# Wear spread under random block allocation

## 1. Model and dimensionless groups

Premises:

- A pool has $N\ge 2$ blocks, all unworn at time $t=0$.
- Erases arrive as a Poisson process of rate $r$. Each goes to a block chosen independently and uniformly.
- No block is retired, and allocation ignores past wear.

From $r$, $t$ and $N$ one forms two independent dimensionless groups: $N$ and the mean count $m=rt/N$. Rate and time therefore enter through $m$. Counts are pure numbers, so the dependence on $m$ and $N$ must come from their distribution.

By Poisson splitting, the block counts $X_i$ are independent, with

$$p_k=P(X_i=k)=\frac{e^{-m}m^k}{k!},\qquad T(k)=P(X_i>k)=\sum_{j>k}p_j .$$

The largest count $K=\max_i X_i$ and its mean excess $\Delta=\langle K\rangle-m$ obey

$$P(K\le k)=[1-T(k)]^N,\qquad \Delta=\sum_{k\ge0}P(K>k)-m. \tag{1}$$

Notation: $L=\ln N$, $\lambda=L/m$, $s=\sqrt{2\lambda}$. Euler's constant is $\gamma$, and $W_0$ is the principal branch of the Lambert function.

## 2. Scaling form

Write $k=m(1+x)$. Markov's inequality with $\langle e^{\theta X_i}\rangle=\exp[m(e^\theta-1)]$ and $\theta=\ln(1+x)$ gives the Chernoff bound for $x>0$:

$$P(X_i\ge k)\le e^{-mh(x)},\qquad h(x)=(1+x)\ln(1+x)-x. \tag{2}$$

For $-1<x<0$ the same expression bounds $P(X_i\le k)$. Setting $Ne^{-mh}=1$ defines a relative excess $x_*>0$:

$$h(x_*)=\lambda,\qquad 1+x_*=\exp\left[1+W_0\!\left(\frac{\lambda-1}{e}\right)\right]. \tag{3}$$

Jensen's inequality gives $e^{\theta\langle K\rangle}\le\langle e^{\theta K}\rangle\le N\exp[m(e^\theta-1)]$ for $\theta>0$. Choosing $\theta=\ln(1+x_*)$ yields

$$\Delta\le m x_* .$$

For the tail itself, use $p_{k+j}/p_k\approx(1+x)^{-j}[1-j(j+1)/(2k)]$. Summing over $j\ge1$ and applying Stirling's formula gives, for $k-m\gg\sqrt k$,

$$T(k)\approx\frac{e^{-mh(x)}}{x\sqrt{2\pi k}}\left[1-\frac{k}{(k-m)^2}-\frac1{12k}\right]. \tag{4}$$

Since $P(K\le k)\approx e^{-NT(k)}$ for small $T$, the maximum sits where $NT\approx1$. As $L\to\infty$ at fixed $\lambda$, the prefactor in (4) adds $O(\ln L)$ to an exponent of size $L$. Hence $\Delta/m\to x_*(\lambda)$: the two groups collapse into one.

Because $h'(x)=\ln(1+x)$, the tail near the maximum has a decay length of $1/\ln(1+x_*)$ erases.

## 3. Dense regime: $1\ll L\ll m$

**Skew.** Invert $h=x^2/2-x^3/6+x^4/12-\dots=s^2/2$:

$$x_*=s+\frac{s^2}{6}-\frac{s^3}{72}+\dots,\qquad mx_*=\sqrt{2mL}+\frac L3+O(Ls).$$

The term $L/3$ comes from the cubic term of $h$, which a Gaussian tail lacks.

**Prefactor.** To leading order the decay length is $\beta=1/s=\sqrt{m/(2L)}\gg1$. At $x\approx s$ the denominator $x\sqrt{2\pi k}$ in (4) is $\sqrt{4\pi L}$. The level $u$ with $NT(u)=1$ is therefore

$$u\approx m+\sqrt{2mL}+\frac L3-\frac\beta2\ln(4\pi L).$$

**Fluctuation.** Linearising $\ln T$ about $u$ gives the Gumbel law

$$P(K\le k)\approx\exp\left[-e^{-(k-u)/\beta}\right],$$

with mean $u+\gamma\beta$ and standard deviation $\pi\beta/\sqrt6$.

**Result.** With $c=\tfrac12\ln(4\pi L)-\gamma$,

$$\Delta\approx\sqrt{2mL}+\frac L3-c\beta,\qquad \frac{\Delta}{m}\approx\sqrt{\frac{2\ln N}{m}}\left[1+\frac s6-\frac{c}{2L}\right]. \tag{5}$$

The terms dropped from $\Delta$ have orders $Ls$ (from the series), $\ln L$ (from the relative $O(s)$ correction to the decay length) and $\beta(\ln L)^2/L$ (from the curvature of $h$ across the shift).

Consequences:

- At leading order the absolute excess grows as $m^{1/2}$ and the relative excess falls as $m^{-1/2}$.
- At the same order, squaring $N$ multiplies both by $\sqrt2$.
- The correction $s/6$ vanishes as $\lambda\to0$. The correction $c/(2L)$ is independent of $m$ and vanishes as $L\to\infty$. The leading term thus needs both $m\gg L$ and $L\gg1$.

## 4. Smallest pool: $N=2$

The difference $D=X_1-X_2$ has the Skellam law $P(D=j)=e^{-2m}I_{|j|}(2m)$, with $I_j$ the modified Bessel function. Use $K=(X_1+X_2+|D|)/2$ and $jI_j(2m)=m[I_{j-1}(2m)-I_{j+1}(2m)]$. The sum for $\langle|D|\rangle$ telescopes:

$$\Delta=me^{-2m}[I_0(2m)+I_1(2m)]\approx\sqrt{\frac m\pi}\left(1-\frac1{16m}\right).$$

The last form uses the large-argument Bessel expansions, for $m\gg1$. The power $m^{1/2}$ survives, but as $m\to\infty$ the estimate $\sqrt{2mL}$ is too large by the factor $\sqrt{2\pi\ln2}$ = 2.09.

## 5. Sparse regime: $m\ll L$

Put $w=\ln(1+x_*)-1$. Equation (3) becomes $we^w=(\lambda-1)/e$, with $1+x_*=(\lambda-1)/w$. For large $\lambda$, iteration gives $w\approx\ln\lambda-1-\ln\ln\lambda$, so

$$m(1+x_*)\approx\frac{L}{\ln\lambda}\left[1+\frac{1+\ln\ln\lambda}{\ln\lambda}\right].$$

This estimates $K$ when $L/\ln\lambda\gg1$, as (4) requires. The dependence on $m$ is now logarithmic.

For $m\ll1$, follow the unit steps of $K$ instead. Expanding the Poisson sum,

$$P(X_i\ge k)=\frac{m^k}{k!}\left[1-\frac{km}{k+1}+\dots\right].$$

On average one block holds $k$ or more erases when $m$ reaches

$$m_k\approx a\left(1+\frac{a}{k+1}\right),\qquad a=\left(\frac{k!}{N}\right)^{1/k}\ll1 .$$

## 6. Crossovers

Take $N$ = 10⁶, so that $L$ = 13.8 and $c$ = 2.00.

| Event | Condition | $m$ |
|---|---|---|
| One block erased at least twice, on average | $m=m_2$ | 0.00141 |
| Sparse meets dense: decay length is one erase, $x_*=e-1$ | $m=L$ | 13.8 |
| Bound on $\langle K\rangle$ is twice the mean, $x_*=1$ | $m=L/(2\ln2-1)$ | 35.8 |
| The two corrections kept in (5) cancel | $m=2L^3/(9c^2)$ | 146 |
| Skew shift $L/3$ equals $\beta$ | $m=2L^3/9$ | 586 |

Two scales emerge. In a large pool, $m\gg L$ makes the Gaussian tail adequate for the leading relative excess. The skew shift $L/3$, which that tail omits, is much smaller than the fluctuation scale $\beta$ of $K$ under the stronger condition $m\gg L^3$. At fixed $m$, the sparse regime begins at $N=e^m$.

## 7. Numbers for the pool

At $m$ = 500 cycles, $\lambda$ = 0.0276, so the pool is dense. The terms of (5), in erases:

- leading term $\sqrt{2mL}$: 117.5;
- skew $L/3$, added: 4.6;
- prefactor and Gumbel mean $c\beta$, subtracted: 8.5.

They give $\Delta\approx$ 113.6, against 112.4 from the direct sum (1). The most worn block has on average 612 erases. Its relative excess is 22.5 %, against 23.5 % from $\sqrt{2\ln N/m}$. The standard deviation of $K$ is 6.0 erases from (1) and 5.5 from the Gumbel law.

Excess in erases at the same $N$, with (5) listed where $m>L$:

| $m$ | $\lambda$ | $\sqrt{2mL}$ | Eq. (5) | Bound $mx_*$ | $\Delta$ from (1) |
|---|---|---|---|---|---|
| 0.5 | 27.6 | 3.7 | – | 7.2 | 6.2 |
| 5 | 2.76 | 11.8 | – | 15.8 | 14.1 |
| 50 | 0.276 | 37.2 | 39.1 | 41.5 | 38.0 |
| 500 | 0.0276 | 117.5 | 113.6 | 122.1 | 112.4 |
| 5000 | 0.00276 | 371.7 | 349.4 | 376.3 | 347.6 |

The leading term lies below $\Delta$ in the first three rows and above it in the last two.

The comparison of (5) and the bound $mx_*$ with the direct sum (1) is plotted against $m$ at $N$ = 10⁶, with each excess divided by the leading term $\sqrt{2mL}$. The bound lies above all five points, while (5) follows them in the dense regime and overshoots when continued to $m<L$. Eq. (5) crosses the leading term at $m$ = 146, where its two corrections cancel, and at large $m$ the ratio it gives tends to $1-c/(2L)$ = 0.928 rather than to 1.

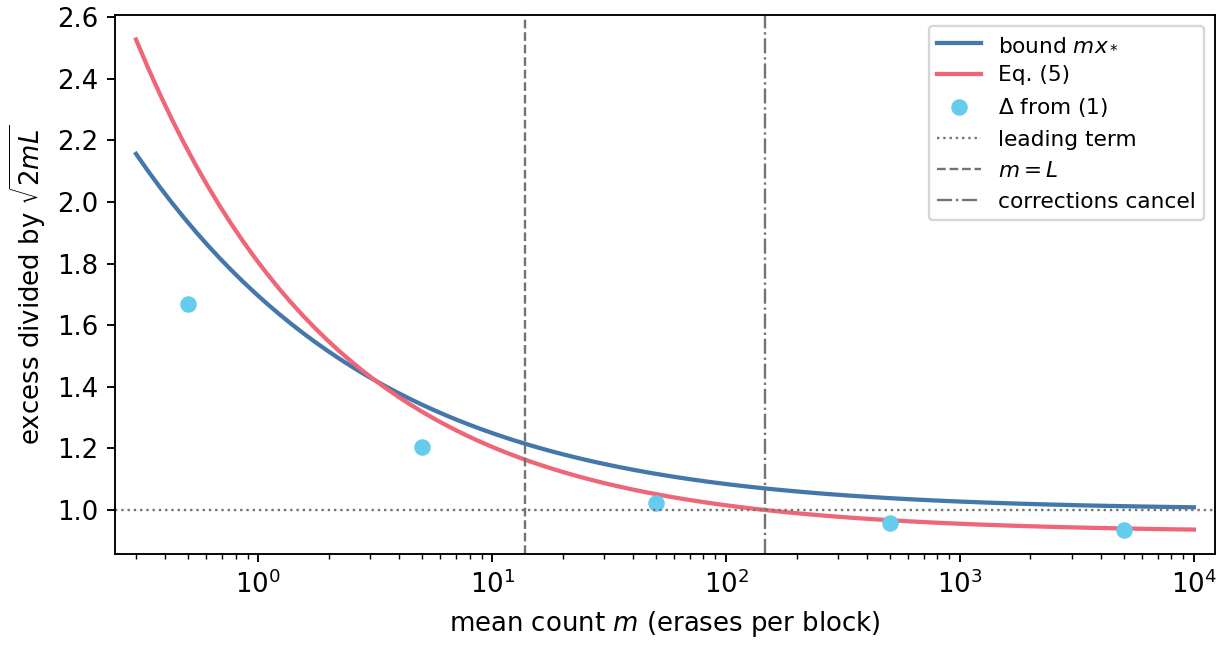

## 8. Fixed total number of erases

Let the total be fixed at $M=mN$, and call the resulting distribution function of the maximum $G(k)$. Compare with Poisson pools of mean $m\pm d$, where $0<d<m$. By (2) applied to their totals, each falls on the opposite side of $M$ from its mean with probability at most

$$\varepsilon=\exp\{-N[d-m\ln(1+d/m)]\}.$$

Adding erases cannot lower $K$, so

$$P_{m+d}(K\le k)-\varepsilon\le G(k)\le P_{m-d}(K\le k)+\varepsilon .$$

Choose $d=5\sqrt{m/N}$ = 0.112, which gives $\varepsilon$ = 3.7 × 10⁻⁶. At $k$ = 612, $G$ lies between 0.556 and 0.573; the Poisson model gives 0.565.

## 9. Usable endurance

Assume a model limit of $C$ = 1000 cycles per block, and accept a probability $f$ = 0.01 that some block has reached it. Let $\eta=m/C<1$ be the fraction of endurance used.

The union bound with (2) gives $P(K\ge C)\le N\exp[-C(\eta-1-\ln\eta)]$. The risk is thus at most $f$ for $\eta$ up to the root of

$$\eta-1-\ln\eta=\frac{\Lambda}{C},\qquad \Lambda=\ln\frac Nf .$$

- For $C\gg\Lambda$, expansion in $1-\eta$ gives $\eta\approx1-\sqrt{2\Lambda/C}+2\Lambda/(3C)$.
- For $C\ll\Lambda$, iteration of $\eta=\eta_0e^{\eta}$ gives $\eta\approx\eta_0(1+\eta_0)$, with $\eta_0=e^{-1-\Lambda/C}$.

The crossover lies at $C\sim\Lambda$ = 18.4. For the model pool the root is $\eta$ = 0.8201, and the large-$C$ expansion gives 0.8203. Solving $P(K\ge C)=f$ directly from (1) gives 0.8326: at the accepted risk, random allocation leaves 16.7 % of the model pool's erase capacity unused.